Dear colleague,

Your small-angle curve fixes a length of the pore structure even when its intensity scale is unknown, and together with the porosity this length gives the internal surface per unit volume. I derive this for you in eight problems and apply it in a ninth to a model of a porous low-$k$ SiOCH film.

My premises are these. The sample consists of two phases with uniform scattering-length densities $\rho_1$ and $\rho_2$, separated by a sharp interface of area $S$ in the volume $V$. Phase 1, which will be the pores, fills the fraction $\phi$, and $\Delta\rho=\rho_1-\rho_2$. For X-rays I treat the electrons as free, so that $\rho$ is the electron density times the classical electron radius $r_e$; for neutrons $\rho$ is the sum of the coherent scattering lengths per unit volume. The structure is statistically homogeneous, angle brackets denote its ensemble average, and I take the limit of large $V$ at fixed $\phi$ and $S/V$.

The scattering is elastic and is treated in the first Born approximation. At wavelength $\lambda$ and scattering angle $2\theta$ the scattering vector has the modulus $q=(4\pi/\lambda)\sin\theta$. By $I(\mathbf q)$ I mean the coherent differential cross-section per unit volume, without the forward peak produced by the mean density, and by $I(q)$ its average over all directions of $\mathbf q$. For an isotropic structure the two coincide; for an anisotropic one you have to form this average before using my formulas.

\textbf{Problem 1. The correlation function.} Express $I(q)$ through a function of distance that equals 1 at the origin, and find the prefactor.

\emph{Solution.} Let $\chi(\mathbf r)$ be 1 in phase 1 and 0 in phase 2. Then $\langle\chi\rangle=\phi$, and the density departs from its mean by $\delta\rho=\Delta\rho\,(\chi-\phi)$. Since $\chi^2=\chi$, the variance of $\chi$ is $\phi-\phi^2$, and that of the density is
\begin{equation}\label{eq:var}
\eta^2=\langle\delta\rho^2\rangle=\phi(1-\phi)(\Delta\rho)^2 .
\end{equation}
I define the correlation function by
\begin{equation}\label{eq:gam}
\langle\chi(\mathbf 0)\chi(\mathbf r)\rangle=\phi^2+\phi(1-\phi)\,\gamma(\mathbf r),
\end{equation}
so that $\gamma(\mathbf 0)=1$, and I take it to be continuous and absolutely integrable. The squared Born amplitude is a double integral over two points. By homogeneity its average depends on their separation, and the integral over the remaining point cancels the factor $1/V$:
\begin{equation}\label{eq:ft}
I(\mathbf q)=\frac1V\Bigl\langle\Bigl|\int_V\delta\rho\,e^{i\mathbf q\cdot\mathbf r}\,d^3r\Bigr|^2\Bigr\rangle
=\eta^2\int\gamma(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r .
\end{equation}
Averaging over the directions of $\mathbf q$ turns the exponential into $\sin(qr)/(qr)$. The angular integral over $\mathbf r$ then replaces $\gamma(\mathbf r)$ by its directional average $\gamma(r)$, and
\begin{equation}\label{eq:sine}
I(q)=\frac{4\pi\eta^2}{q}\int_0^\infty r\,\gamma(r)\sin(qr)\,dr .
\end{equation}

\textbf{Problem 2. The invariant.} Show that the integral of $q^2I(q)$ does not depend on how the two phases are arranged.

\emph{Solution.} The transform in \eqref{eq:ft} is non-negative and $\gamma$ is continuous, so Fourier's inversion theorem applies at $\mathbf r=\mathbf 0$ and gives $\int I(\mathbf q)\,d^3q=(2\pi)^3\eta^2$. In spherical coordinates the same integral is $4\pi\int q^2I(q)\,dq$. The Porod invariant is therefore
\begin{equation}\label{eq:Q}
Q=\int_0^\infty q^2I(q)\,dq=2\pi^2\eta^2=2\pi^2\phi(1-\phi)(\Delta\rho)^2 .
\end{equation}
The geometry has entered through $\gamma(\mathbf 0)=1$ and nothing else. If you coarsen, connect or align the pores at fixed $\phi$ and $\Delta\rho$, you move intensity from one $q$ to another and leave $Q$ unchanged.

\textbf{Problem 3. The slope at the origin.} Relate $\gamma'(0)$ to $S/V$ and to the mean chord lengths of the two phases. Take the interface to be piecewise smooth, and so regular that a segment of length $r$ is cut more than once with a probability $o(r)$ as $r\to0$.

\emph{Solution.} Drop a segment of length $r$ into the sample at random position and in random direction. Its ends lie in different phases when $(\chi(\mathbf 0)-\chi(\mathbf r))^2=1$, and by \eqref{eq:gam} this has the probability
\begin{equation}\label{eq:P}
P(r)=2\phi(1-\phi)\,[1-\gamma(r)] .
\end{equation}
Now count the same event at the interface. The starting points from which the segment crosses an element $dS$ fill an oblique cylinder of volume $r|\mu|\,dS$, where $\mu$ is the cosine of the angle between the segment and the normal. For random directions $\mu$ is uniform between $-1$ and $1$, so the mean of $|\mu|$ is $1/2$ whatever the orientation of the element. The mean number of crossings is thus $\frac{r}{2}\frac{S}{V}$, and $P(r)=\frac{r}{2}\frac{S}{V}+o(r)$. Comparison with \eqref{eq:P} gives
\begin{equation}\label{eq:lP}
\gamma(r)=1-\frac{r}{\ell_P}+o(r),\qquad \ell_P=4\phi(1-\phi)\frac VS ,
\end{equation}
which defines the Porod length $\ell_P$.

A long random line meets the interface $\frac{1}{2}\frac{S}{V}$ times per unit length. Chords of the two phases alternate along it, so there are $\frac{1}{4}\frac{S}{V}$ of each kind per unit length, and they cover the fractions $\phi$ and $1-\phi$ of the line. Their mean lengths are
\begin{equation}\label{eq:chord}
\ell_1=\frac{4\phi V}{S}=\frac{\ell_P}{1-\phi},\qquad
\ell_2=\frac{4(1-\phi)V}{S}=\frac{\ell_P}{\phi},
\end{equation}
and hence $1/\ell_P=1/\ell_1+1/\ell_2$. The Porod length is shorter than either mean chord.

\textbf{Problem 4. The tail.} Find the behaviour of $q^4I(q)$ at large $q$. With $f(r)=r\gamma(r)$, assume that $f$ and $f'$ are continuous, that $f''$ is smooth apart from finitely many jumps $D_k=f''(r_k+0)-f''(r_k-0)$ at distances $r_k>0$, that $f$, $f'$ and $f''$ vanish at infinity, and that $f'''$ is absolutely integrable between the jumps.

\emph{Solution.} Integrate \eqref{eq:sine} by parts twice. The boundary terms vanish, at the origin because $f(0)=0$ and $\sin 0=0$, and you are left with
\begin{equation}
q^4I(q)=-4\pi\eta^2\,q\int_0^\infty f''(r)\sin(qr)\,dr .
\end{equation}
A third integration by parts, carried out on each smooth piece, gives
\begin{equation}\label{eq:tail}
q^4I(q)=-4\pi\eta^2\Bigl[f''(0)+\sum_kD_k\cos(qr_k)+\int_0^\infty f'''(r)\cos(qr)\,dr\Bigr].
\end{equation}
The last integral tends to zero by the Riemann--Lebesgue lemma, and \eqref{eq:lP} gives $f''(0)=-2/\ell_P$. The cosines do not decay, so $q^4I$ has no limit when jumps are present. Their mean is zero, and I therefore define the Porod constant as a mean:
\begin{equation}\label{eq:K}
K=\lim_{q\to\infty}\frac1q\int_0^q s^4I(s)\,ds=\frac{8\pi\eta^2}{\ell_P}=2\pi(\Delta\rho)^2\frac SV .
\end{equation}
The last step uses \eqref{eq:var} and \eqref{eq:lP}. Without jumps, $K$ is the ordinary limit of $q^4I$, and $I$ approaches $K/q^4$, which is Porod's law.

\textbf{Problem 5. Removing the scale.} After subtraction of the background your detector gives $J(q)=C\,I(q)$, with an unknown factor $C$ that does not depend on $q$. What can you obtain from $J$?

\emph{Solution.} Form $Q_J$ and $K_J$ from $J$ as $Q$ and $K$ were formed from $I$. Both operations are linear, so $Q_J=2\pi^2C\eta^2$ and $K_J=8\pi C\eta^2/\ell_P$. The product $C\eta^2$ cancels in the ratio, and with \eqref{eq:lP} you have the central result,
\begin{equation}\label{eq:main}
\ell_P=\frac{4Q_J}{\pi K_J},\qquad \frac SV=\pi\phi(1-\phi)\frac{K_J}{Q_J}.
\end{equation}
The ratio $Q_J/K_J$ has the dimension of $1/q$, so the unit of length comes from the calibration of your $q$ axis. The contrast has cancelled together with $C$, so X-ray and neutron curves of the same two-phase structure give the same $\ell_P$. The first formula needs neither $\phi$ nor $\Delta\rho$. The second needs $\phi$, and since $\phi(1-\phi)\le1/4$ it yields the bound $S/V\le1/\ell_P$ when $\phi$ is unknown.

\textbf{Problem 6. Two structures as checks.} Verify \eqref{eq:main} for (a) space cut into cells by isotropic Poisson-distributed planes, each cell being a pore with probability $\phi$ independently of the others, and (b) uncorrelated spheres of radius $R$, to first order in $\phi$. Decide whether the shape of $J$ determines $\phi$.

\emph{Solution.} (a) Let the planes cut a line $1/a$ times per unit length on average. Two points at distance $r$ share a cell when no plane passes between them, which has the Poisson probability $e^{-r/a}$. Both lie in pores with probability $\phi$ if they share a cell and $\phi^2$ otherwise. Equation \eqref{eq:gam} then gives $\gamma=e^{-r/a}$, and \eqref{eq:sine} gives
\begin{equation}\label{eq:exp}
I(q)=\frac{8\pi\eta^2a^3}{(1+q^2a^2)^2}.
\end{equation}
Since $\int_0^\infty x^2(1+x^2)^{-2}dx=\pi/4$, you find $Q=2\pi^2\eta^2$ and $K=8\pi\eta^2/a$, so that $4Q/(\pi K)=a$. For an independent count, note that the fraction $2\phi(1-\phi)$ of the planes met by a line separates unlike cells. Thus $\frac{1}{2}\frac{S}{V}=2\phi(1-\phi)/a$, in agreement with \eqref{eq:main}.

(b) To first order in $\phi$ the variance is $\eta^2=\phi(\Delta\rho)^2$, and $\gamma$ is the volume shared by a sphere and its copy displaced by $r$, divided by the volume of the sphere:
\begin{equation}
\gamma(r)=1-\frac{3r}{4R}+\frac{r^3}{16R^3}\quad(r\le2R),
\end{equation}
with $\gamma=0$ beyond. Here $f''(0)=-3/(2R)$, and $f''$ jumps by $-3/(2R)$ at $r=2R$. With $x=qR$, equation \eqref{eq:tail} becomes
\begin{equation}
q^4I(q)=\frac{12\pi\eta^2}{R}\Bigl(\cos x-\frac{\sin x}{x}\Bigr)^2 .
\end{equation}
This oscillates without end about the mean $K=6\pi\eta^2/R$. The integral $\int_0^\infty(\sin x-x\cos x)^2x^{-4}dx=\pi/6$ gives $Q=2\pi^2\eta^2$ again. Hence $\ell_P=4R/3$ and, to first order in $\phi$, $S/V=3\phi/R$, which is the area $4\pi R^2$ times the number density $3\phi/(4\pi R^3)$.

In example (a) the porosity appears in the prefactor of \eqref{eq:exp} and nowhere else. Structures with the same $a$ and any $\phi$ between 0 and 1 give curves of the same shape. With $C$ unknown, the curve therefore does not determine the porosity in general, and you have to supply it from another measurement.

\textbf{Problem 7. A finite window.} You record $J_n=J(q_n)$ at $q_n=nh$, with $n=1,\dots,N$. Represent the curve from some point $q_m<q_N$ onward by $q^4J=K_J-B/q^2$. Construct estimates of $K_J$ and $Q_J$, and find the effect of the finite window for the curve \eqref{eq:exp}.

\emph{Solution.} In this representation $q^6J$ is a straight line in $q^2$, with slope $K_J$ and intercept $-B$. The points $m$ and $N$ give the estimates
\begin{equation}\label{eq:Khat}
\hat K=\frac{q_N^6J_N-q_m^6J_m}{q_N^2-q_m^2},\qquad
\hat B=q_N^2\,(\hat K-q_N^4J_N).
\end{equation}
For the invariant I use the trapezoidal rule up to $q_N$, where the point $q=0$ contributes nothing because $q^2J$ vanishes there, and I integrate the represented tail from $q_N$ to infinity:
\begin{equation}\label{eq:Qhat}
\hat Q=h\Bigl[\sum_{n=1}^{N-1}q_n^2J_n+\frac12q_N^2J_N\Bigr]
+\Bigl[\frac{\hat K}{q_N}-\frac{\hat B}{3q_N^3}\Bigr].
\end{equation}

For the curve \eqref{eq:exp} put $x=qa$ and $w=1+x^2$. Then $q^4J=K_J(1-1/w)^2$, so the last point, read as a plateau, falls short of $K_J$ by the fraction $2/w_N-1/w_N^2$. Inserting $x^6/w^2=w-3+3/w-1/w^2$ in \eqref{eq:Khat} gives instead
\begin{equation}\label{eq:Kerr}
\frac{\hat K}{K_J}=1-\frac{3}{w_mw_N}+\frac{w_m+w_N}{w_m^2w_N^2},
\end{equation}
whose error is of second order in $1/w$. The share of the invariant that lies beyond the window is
\begin{equation}\label{eq:share}
\frac4\pi\int_{x_N}^\infty\frac{x^2\,dx}{(1+x^2)^2}
=\frac2\pi\Bigl[\arctan\frac1{x_N}+\frac{x_N}{1+x_N^2}\Bigr].
\end{equation}
It decreases as $4/(\pi x_N)$ for large $x_N$, so in that limit doubling the window halves the missing part.

The end of the window, $x_N=q_Na$, is varied in the plot, which shows for the curve \eqref{eq:exp} the two-point estimate $\hat K/K_J$ at fixed $q_m/q_N=0.8$, the last point read as a plateau, and the share of the invariant inside the window. You see that $\hat K$ converges fastest and the invariant most slowly, which is why I add the tail in \eqref{eq:Qhat}. At $x_N=6.0$, the window of Problem 9, $\hat K$ is low by only 0.33\,\% and the last point by 5.3\,\%, while 20.8\,\% of the invariant still lies outside.

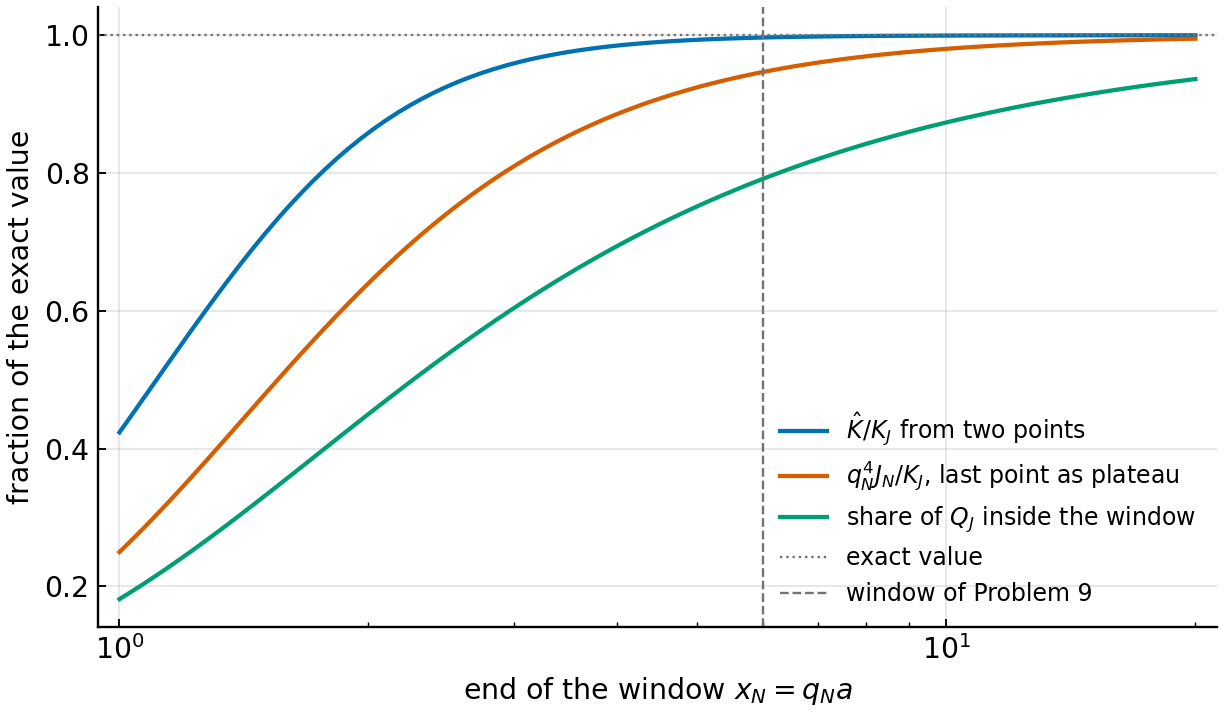

\textbf{Problem 8. The porosity.} A film has empty pores in a skeleton of scattering-length density $\rho_s>0$. Obtain $\phi$ from the edge of total reflection, and find how an error in $\rho_s$ propagates. Assume that the beam arrives from vacuum, that absorption is absent, and that the specular wave sees the film as a half-space of the mean density $\bar\rho=(1-\phi)\rho_s$.

\emph{Solution.} With $k=2\pi/\lambda$, the wave in the film obeys $(\nabla^2+k^2-4\pi\bar\rho)\psi=0$. The wave vector along the surface is conserved, so an incident normal component $k_z$ becomes $(k_z^2-4\pi\bar\rho)^{1/2}$ inside. Reflection is total while this is imaginary. The specular scattering vector is $2k_z$, so the edge lies at $q_c^2=16\pi\bar\rho$, and
\begin{equation}\label{eq:phi}
\phi=1-\frac{q_c^2}{16\pi\rho_s}.
\end{equation}
This uses a position on the $q$ axis and no intensity scale. At fixed $q_c$ and $\ell_P$, differentiation of \eqref{eq:phi} and \eqref{eq:main} gives
\begin{equation}\label{eq:sens}
\frac{d\phi}{d\ln\rho_s}=1-\phi,\qquad
\frac{d\ln(S/V)}{d\ln\rho_s}=\frac{1-2\phi}{\phi}.
\end{equation}
If you do calibrate the intensity, you can dispense with $\rho_s$. Setting $\Delta\rho=-\rho_s=-\bar\rho/(1-\phi)$ in \eqref{eq:Q} gives $Q=2\pi^2\bar\rho^2\phi/(1-\phi)$, and so
\begin{equation}\label{eq:abs}
\phi=\frac{Q}{Q+2\pi^2\bar\rho^2}.
\end{equation}

\textbf{Problem 9. The SiOCH film.} Take an isotropic model film with empty pores, thick enough for the large-volume limit. Its uniform skeleton has the assumed composition $\mathrm{Si_2O_3C_2H_6}$ and the assumed mass density $d_s=1.4$~g/cm$^3$. A made-up X-ray reading puts the reflection edge at $q_c=0.21$~nm$^{-1}$. The table holds made-up small-angle readings, free of background and substrate scattering, at steps of $h=0.4$~nm$^{-1}$. So that you can check the outcome, I generated them as $J=A/(1+q^2a^2)^2$, with an arbitrary amplitude $A=1000$ and an assumed length $a=1.5$~nm. All results below belong to this model.

\begin{center}
\begin{tabular}{ccc|ccc}
$n$ & $q_n$ (nm$^{-1}$) & $J_n$ & $n$ & $q_n$ (nm$^{-1}$) & $J_n$\\ \hline
1 & 0.4 & 540.7 & 6 & 2.4 & 5.131\\
2 & 0.8 & 168.0 & 7 & 2.8 & 2.878\\
3 & 1.2 & 55.62 & 8 & 3.2 & 1.730\\
4 & 1.6 & 21.88 & 9 & 3.6 & 1.099\\
5 & 2.0 & 10.00 & 10 & 4.0 & 0.7305
\end{tabular}
\end{center}

Without using $A$ or $a$, find the Porod length, the porosity, the specific surface and the mean chords. Then examine how they depend on the skeleton density.

\emph{Solution.} I treat $J$ as a pure number and take $m=8$, $N=10$. Equation \eqref{eq:Khat} gives $\hat K=196.9$~nm$^{-4}$ and $\hat B=158$~nm$^{-6}$. In \eqref{eq:Qhat} the window contributes $184.0$~nm$^{-3}$ and the tail $48.4$~nm$^{-3}$, so that $\hat Q=232.4$~nm$^{-3}$ and
\begin{equation}
\ell_P=\frac{4\hat Q}{\pi\hat K}=1.503\ \mathrm{nm}.
\end{equation}
This exceeds the generating length $a$ by $0.20$\,\%. By \eqref{eq:Kerr} the estimate $\hat K$ is low by $0.33$\,\%, and by \eqref{eq:share} the window misses $20.8$\,\% of the invariant. Had you dropped the tail and read the last point as the plateau, you would have obtained $1.25$~nm, which is too short by $16$\,\%.

One formula unit of the skeleton has $Z=70$ electrons and the mass $M=134.2$~amu. The electron density is $Zd_s/M=440$~nm$^{-3}$, and with $\rho_s=r_eZd_s/M$ you get $16\pi\rho_s=0.06227$~nm$^{-2}$. Equations \eqref{eq:phi} and \eqref{eq:main} now give
\begin{equation}
\phi=0.292,\qquad
\frac SV=\pi\phi(1-\phi)\frac{\hat K}{\hat Q}=550\ \mathrm{m^2/cm^3}.
\end{equation}
The film has the mass density $(1-\phi)d_s=0.991$~g/cm$^3$, so its surface per unit mass is $555$~m$^2$/g. By \eqref{eq:chord} the mean chord is $2.12$~nm in the pores and $5.15$~nm in the skeleton.

The two derivatives in \eqref{eq:sens} are $0.708$ and $1.43$. If you raise the assumed skeleton density by $5$\,\% and repeat the calculation with the same readings, the porosity becomes $0.326$ and the specific surface $584$~m$^2$/cm$^3$, while $\ell_P$ stays as it was. On an absolute scale, \eqref{eq:Q} predicts $Q=62.6$~cm$^{-1}$\,nm$^{-3}$ for the first skeleton density and $73.3$~cm$^{-1}$\,nm$^{-3}$ for the second, so a calibrated curve would decide between them through \eqref{eq:abs}. Without calibration, you have the Porod length of the film from the curve alone, and its porosity and specific surface from the curve, the reflection edge and the skeleton density.

With best regards.